Treanor distribution: response to temperature, anharmonicity, mass and density

Question

An oxygen afterglow is modelled as a gas of diatomic Morse oscillators that exchange vibrational quanta in collisions (V–V exchange). The gas temperature is T = 300 K, the vibrational temperature of the lowest two levels is T₁ = 1500 K, and each atom has mass 16 amu. The assumed parameters are a harmonic quantum ε = ħωₑ = 200 meV, an anharmonicity χ = ħωₑxₑ = 1.5 meV and a highest level m = 20. All results are those of this model.

The stationary populations N_v pass through a minimum. How do its position, its depth and the ratio R_n = N_n/N₀ at n = 12 respond to each of these changes?

A. T₁ is raised to 1650 K.
B. T is lowered to 270 K at fixed T₁.
C. χ is raised to an assumed 1.65 meV at fixed ε, T and T₁.
D. Both atomic masses become 18 amu, at fixed potential, T and T₁.
E. The density is doubled at fixed T and fixed mean number q of quanta per molecule.
F. T is lowered as in B, but at fixed q.

Premises

1. A molecule has one internal label, v = 0, …, m. Levels are nondegenerate.
2. Translation is Maxwellian at T; k is Boltzmann's constant.
3. Populations change by binary single-quantum exchanges, each with a nonzero rate coefficient. Vibration–translation relaxation, radiation, wall loss and dissociation are omitted. The number of molecules and q are therefore conserved.

The distribution

Measured from v = 0, the Morse levels ε(v + ½) − χ(v + ½)² become

E_v = vE₁ − χv(v − 1), with E₁ = ε − 2χ.

The spacing is E_(v+1) − E_v = E₁ − 2χv. The exchange

(v) + (w + 1) ⇌ (v + 1) + (w)

thus releases Q = 2χ(v − w) to translation in the forward direction.

At collision energy E, microscopic reversibility gives Eσ_f(E) = (E + Q)σ_r(E + Q), with counting factors for identical partners included in the cross sections. Each rate coefficient K is proportional to ∫Eσ(E) exp(−E/kT) dE. Shifting the variable by Q in the reverse integral gives

K_f/K_r = exp[2χ(v − w)/kT]. (1)

For v > w, passing the quantum up the ladder has the larger coefficient.

The fluxes are J_f = K_f N_v N_(w+1) and J_r = K_r N_(v+1) N_w. By (1), the function H = Σ N_v(ln N_v + E_v/kT) obeys

dH/dt = −Σ (J_f − J_r) ln(J_f/J_r),

summed over distinct exchanges. Each term of the sum is positive unless J_f = J_r, so a stationary state balances every exchange.

Define T₁ by N₁/N₀ = exp(−E₁/kT₁), and set a = E₁/kT₁, b = χ/kT. Balance for w = 0 gives N_(v+1)/N_v = exp(−a + 2bv), which also balances all other w. Multiplying these ratios gives the Treanor distribution:

R_v = N_v/N₀ = exp[−av + bv(v − 1)] = exp[−vE₁/kT₁ + (vE₁ − E_v)/kT]. (2)

Completing the square, ln R_v = b(v − v*)² − Δ, with

v* = a/(2b) + ½ = E₁T/(2χT₁) + ½, Δ = bv*². (3)

For 1 < v* < m, the least populated level is the integer nearest v*. The depth Δ is the drop of the parabola ln R_v from v = 0 to v*.

In the reference state a = 1.52, b = 0.0580, v* = 13.63, Δ = 10.78 and R_n = 2.42 × 10⁻⁵.

Prediction by reasoning

Write δ for a finite change and ≈ for a first-order estimate. Equations (2) and (3) give three rules:

v* − ½ = (T/T₁)[ε/(2χ) − 1],
dΔ = v* da − v*(v* − 1) db,
δ ln R_v = −v δa + v(v − 1) δb. (4)

Lowering a or raising b therefore moves the minimum down the ladder, makes it shallower and raises R_n.

A. A higher T₁ lowers a and leaves b unchanged. The ratio N_(v+1)/N_v starts closer to 1 and reaches it sooner. So v* and Δ fall, and R_n rises:

δv* ≈ −(v* − ½) δT₁/T₁ = -1.31,
δ ln R_n ≈ na δT₁/T₁ = 1.83.

B. Cooling raises b. By (1), the endothermic return of a quantum down the ladder is suppressed relative to its climb. So v* and Δ fall, and the colder gas has the larger R_n:

δv* ≈ (v* − ½) δT/T = -1.31,
δ ln R_n ≈ −n(n − 1)b δT/T = 0.77.

C. A larger χ raises b and, through E₁, lowers a. Both act the same way, so v* and Δ fall and R_n rises:

δv* ≈ −(T/T₁)[ε/(2χ)] δχ/χ = -1.33,
δ ln R_n = [2n/kT₁ + n(n − 1)/kT] δχ = 0.79.

D. For a fixed Morse potential, ε ∝ 1/√μ and χ ∝ 1/μ, where μ is the reduced mass. Heavier atoms increase ε/χ, so v* rises. Since ε > 4χ, a falls together with b, and the two compete in R_n:

δv* ≈ (T/T₁)[ε/(4χ)] δμ/μ = 0.83,
δ ln R_n ≈ [n(ε − 4χ)/(2kT₁) − n(n − 1)b] δμ/μ = 0.17.

For the depth put ρ = √(μ_old/μ_new). In terms of the reference ε and χ,

Δ = [ε/kT₁ + ρχ(1/kT − 2/kT₁)]² kT/(4χ).

The mass has cancelled from the term in ε. The remaining term lowers Δ for heavier atoms, because T₁ > 2T.

E. Every flux is quadratic in the populations, so the fractions p_v = N_v/ΣN_w change at a rate proportional to density. At twice the density they follow the same path in half the time. The stationary v*, Δ and R_n are unchanged.

F. Differentiating q = Σ v p_v with (2) gives

dq = −V da + C db,

where V is the variance of v and C is the covariance of v with v(v − 1). As double sums over v and w,

V = ½ Σ p_v p_w (v − w)²,
C = ½ Σ p_v p_w (v − w)²(v + w − 1).

Both are positive for m ≥ 2. Hence q and T₁ determine each other at fixed b; in A to D the gas is prepared with the q that gives the stated T₁.

At fixed q, da = r db with r = C/V > 0. Cooling now lowers T₁, which opposes the effect found in B. In the reference state q = 0.319 and r = 5.47. This slope is smaller than each of a/b, v* − 1 and n − 1, so to first order v* and Δ still fall and R_n still rises:

δv* ≈ ½(a/b − r) δT/T = -1.04,
δ ln R_n ≈ −n(n − 1 − r)b δT/T = 0.39.

Calculation

For A to D, insert the new a and b into (3) and (4). For F, solve q(a, b) = 0.319 for a at the new b. This gives a = 1.58, or T₁ = 1451 K.

Case | v* | δv* | Δ | δ ln R_n | factor on R_n
Reference | 13.63 | 0 | 10.78 | 0 | 1
A | 12.44 | -1.19 | 8.98 | 1.66 | 5.27
B | 12.32 | -1.31 | 9.79 | 0.85 | 2.34
C | 12.42 | -1.21 | 9.85 | 0.79 | 2.21
D | 14.44 | 0.81 | 10.76 | 0.18 | 1.20
E | 13.63 | 0 | 10.78 | 0 | 1
F | 12.72 | -0.92 | 10.43 | 0.24 | 1.27

Every sign agrees with the prediction.

Inserting each case's a and b into (2) gives the whole distribution R_v, plotted with v treated as continuous for the reference state (T = 300 K, T₁ = 1500 K) and for A, B, D and F; C lies close to B and is left out. Raising T₁ (A) or cooling at fixed T₁ (B) moves the minimum down the ladder from v* = 13.63 and makes it shallower, while cooling at fixed q (F) does both more weakly. Heavier atoms (D) move it up to 14.44 at almost the same depth, and at n = 12 all four curves lie above the reference.

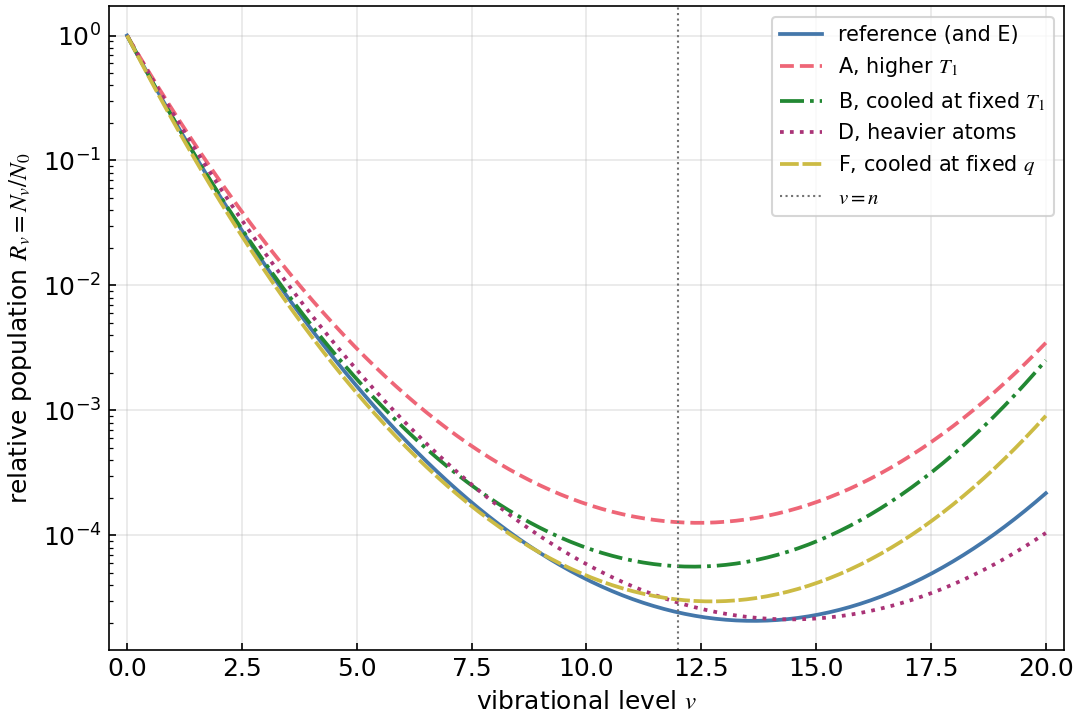

When δa and δb have the same sign, (4) shows that the response changes sign at

v_c = 1 + δa/δb.

In D both are negative and v_c = 14.33: R_v rises for 0 < v < v_c and falls above. In F both are positive and v_c = 8.94: R_v falls for 0 < v < v_c and rises above. Cooling at fixed q thus depletes the low excited levels and fills the high ones, relative to v = 0.

At given T₁, rows A to E do not depend on m, provided v* < m. Row F does, because q sums over the whole ladder. With an assumed m = 16 and the same initial T₁, the same cooling gives T₁ = 1483 K and multiplies R_n by 1.91. For both ladders the gain is smaller than the factor 2.34 obtained at fixed T₁.